# Ordering of a symmetric diblock: shifted transition, finite peak

## Model and conventions

- System: a model melt of symmetric diblocks of the PS-b-PMMA kind. Premises: incompressible Gaussian chains, equal segment length $a$ and segment volume $1/\rho$ in both blocks, $N$ segments per chain.
- $R_g^2=Na^2/6$, $k=qR_g$, $x=k^2$; lengths are in units of $R_g$ and energies in $k_BT$.
- Order parameter: $\psi=\phi_A-\tfrac12$. Invariant degree of polymerisation: $\bar N=N\rho^2a^6$.
- Chains per $R_g^3$: $n=\rho R_g^3/N=\bar N^{1/2}/6^{3/2}$.

$$H=n\left\{\tfrac12\int\!\frac{d^3k}{(2\pi)^3}\,[F(x)-2\chi N]\,|\psi_k|^2+\frac{\Gamma}{4!}\int\! d^3r\,\psi^4\right\}$$

$F$ has its minimum at $x^*=k^{*2}$. Near it,

$$F-2\chi N\simeq t+B(k-k^*)^2,\quad t=2[(\chi N)_s-\chi N],\quad (\chi N)_s=\tfrac12F(x^*),\quad B=2x^*F''(x^*).$$

Let $r$ be the fluctuation-corrected value of $t$. The peak of the structure factor is then $S(q^*)/N=1/r$.

Task: find $S(q^*)/N$ at $\bar N=5000$, for $\chi N=12$ and at the transition.

## Attempt (WRONG)

1. Without the quartic term $r=t$, so $S(q^*)$ diverges at $(\chi N)_s=10.495$.
2. Fluctuations move the transition to $(\chi N)_t=10.495+41.0\,\bar N^{-1/3}=12.89$.
3. The divergence moves with it: $r=2[(\chi N)_t-\chi N]$.
4. Wrong answer: $S(q^*)/N=0.559$ at $\chi N=12$, and an infinite peak at the transition.

## Symptom

The peak fixes the variance of the composition. On the shell $k\approx k^*$, replace $k^2$ by $k^{*2}$ and extend the radial integral to $\pm\infty$:

$$\langle\psi^2\rangle=\frac1n\,\frac{x^*}{2\pi^2}\int_{-\infty}^{\infty}\frac{du}{r+Bu^2}=\frac{x^*}{2\pi n\sqrt{Br}}.$$

Line 3 sends $r\to0$ at the transition, hence $\langle\psi^2\rangle\to\infty$. But $0\le\phi_A\le1$ requires $\langle\psi^2\rangle\le\tfrac14$.

## Faulty line

Line 3. It shifts the zero of the mean-field $r$ and leaves out the feedback of $\langle\psi^2\rangle$ on $r$. The transition in line 2 is a crossing of two free energies, as derived next.

## Mended derivation

**Coefficients.** Impose $\psi=A\,(e^{ik^*z}+e^{-ik^*z})$. Let A segments feel the field $2w\cos k^*z+2v\cos2k^*z$ and B segments $-2w\cos k^*z+2v\cos2k^*z$. With contour variable $s\in(0,1)$ and $\sigma=\pm1$ on the A and B halves, define

$$\Delta_k=\int_0^1\!\sigma e^{ikz(s)}ds,\qquad T_k=\int_0^1\! e^{ikz(s)}ds,$$

$$G_2=\langle|\Delta_k|^2\rangle,\quad G_3=\langle\Delta_k^2T_{-2k}\rangle,\quad G_4=\langle|\Delta_k|^4\rangle,\quad S_T=\langle|T_{2k}|^2\rangle.$$

Gaussian rule: order the contour points; each interval $\ell$ contributes $e^{-\kappa^2\ell}$, where $\kappa$ is the sum of the wavevectors before it.

The free energy per chain without $\chi$ is the stationary value of $-\ln Q-4wA$, where $Q$ is the partition function of one chain in the fields:

$$-\ln Q=-G_2w^2+G_3w^2v-S_Tv^2+\left(\tfrac12G_2^2-\tfrac14G_4\right)w^4+\dots$$

Insert $v=G_3w^2/(2S_T)$ and, to the order needed, $w=-(2/G_2)A$. The result is $FA^2+\tfrac14\Gamma A^4$ with

$$F=\frac4{G_2},\quad G_2=\frac{2(x-3+4e^{-x/2}-e^{-x})}{x^2},\quad \Gamma=\left(\frac2{G_2}\right)^4\left[2G_2^2+\frac{G_3^2}{S_T}-G_4\right].$$

| $x^*$ | $B$ | $G_3$ | $G_4$ | $\Gamma$ |
|---|---|---|---|---|
| 3.785 | 7.286 | 0.02227 | 0.06375 | 156.6 |

Premise: this $\Gamma$ serves for all wavevectors on the shell.

**Disordered phase.** The self-consistent one-loop step replaces $\psi^4$ by $6\langle\psi^2\rangle\psi^2$ in the quadratic part:

$$r_D=t+\frac{\alpha}{\sqrt{r_D}},\qquad \alpha=\frac{\Gamma x^*}{4\pi n\sqrt B}.$$

The function $r-\alpha r^{-1/2}$ rises from $-\infty$ to $\infty$ on $r>0$. Every finite $t$ therefore has one root $r_D>0$: in this theory the disordered peak is finite at every finite $\chi N$.

**Lamellae.** Write $\psi=A\,(e^{ik^*z}+e^{-ik^*z})+\delta$ and drop the couplings between $\delta_k$ and $\delta_{k\pm2k^*}$. Then

$$r=t+\frac{\alpha}{\sqrt r}+\Gamma A^2.$$

Let $\Phi$ be the free energy density divided by $n$. Averaging $\partial H/\partial A$ gives

$$\frac{d\Phi}{dA}=A\left(2r-\Gamma A^2\right)=A\left(r+t+\frac{\alpha}{\sqrt r}\right).$$

A stationary state with $A\ne0$ has $\Gamma A^2=2r_L$ and $r_L+\alpha r_L^{-1/2}=-t$. It is a minimum if $r_L^{3/2}>\alpha/2$.

**Coexistence.** Integrate from $A=0$, using $\Gamma\,d(A^2)=(1+\tfrac12\alpha r^{-3/2})\,dr$:

$$\Gamma\,\Delta\Phi=\alpha(\sqrt{r_L}-\sqrt{r_D})-\tfrac12(r_L^2+r_D^2)=0.$$

Set $\sqrt{r_L}=\alpha^{1/3}g$ and $\sqrt{r_D}=\alpha^{1/3}mg$. Equal $t$ and equal $\Phi$ give

$$g^3=\frac{1-m}{m(1+m^2)},\qquad g^3=\frac{2(1-m)}{1+m^4}.$$

Hence $1+m^4=2(m+m^3)$. Dividing by $m^2$ gives $z^2-2z-2=0$ for $z=m+1/m$, so $z=1+\sqrt3$. Since $g^3>0$ needs $m<1$,

$$m=\tfrac12\left(1+\sqrt3-\sqrt{2\sqrt3}\right)=0.4354,\qquad g^3=1.090.$$

This exceeds $\tfrac12$, so the lamellar state is a minimum. With $-t=\alpha^{2/3}(g^2+1/g)=2.031\,\alpha^{2/3}$ and $\alpha\propto\bar N^{-1/2}$,

$$\boxed{(\chi N)_t=10.495+41.0\,\bar N^{-1/3}}$$

At this point $A$ jumps from 0 to $\sqrt{2r_L/\Gamma}$, which is 0.179 at $\bar N=5000$. The transition is first order.

## Size of the error at $\bar N=5000$

Here $\alpha=3.63$ and $(\chi N)_t=12.89$. The right entries solve $r_D=t+\alpha r_D^{-1/2}$.

| $\chi N$ | wrong $S(q^*)/N$ | right $S(q^*)/N$ |
|---|---|---|
| 12 | 0.559 | 1.14 |
| 12.89 | $\infty$ | 2.11 |

- At $\chi N=12$ the wrong peak is 0.489 times the right one.
- Cross-check: the wrong $r=1.79$, put into $t+\alpha r^{-1/2}$, returns −0.294. A negative inverse peak exposes line 3 before the transition is reached.
- At the transition the slip replaces a finite peak by an infinite one.

Does the inverse peak $N/S(q^*)$ of the disordered phase vanish at the transition? It is plotted against $\chi N$ at $\bar N=5000$, once from line 3 and once from the self-consistent equation for $r_D$. The wrong line falls straight to zero at $(\chi N)_t$, while the right curve flattens and still stands at 0.474 there.

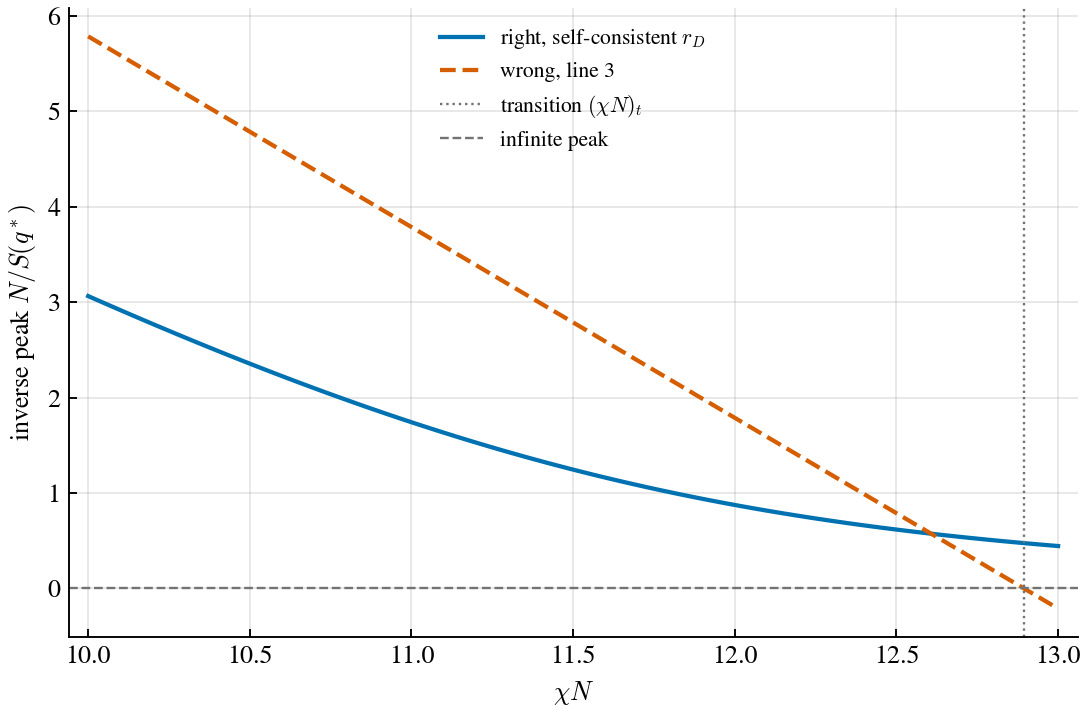

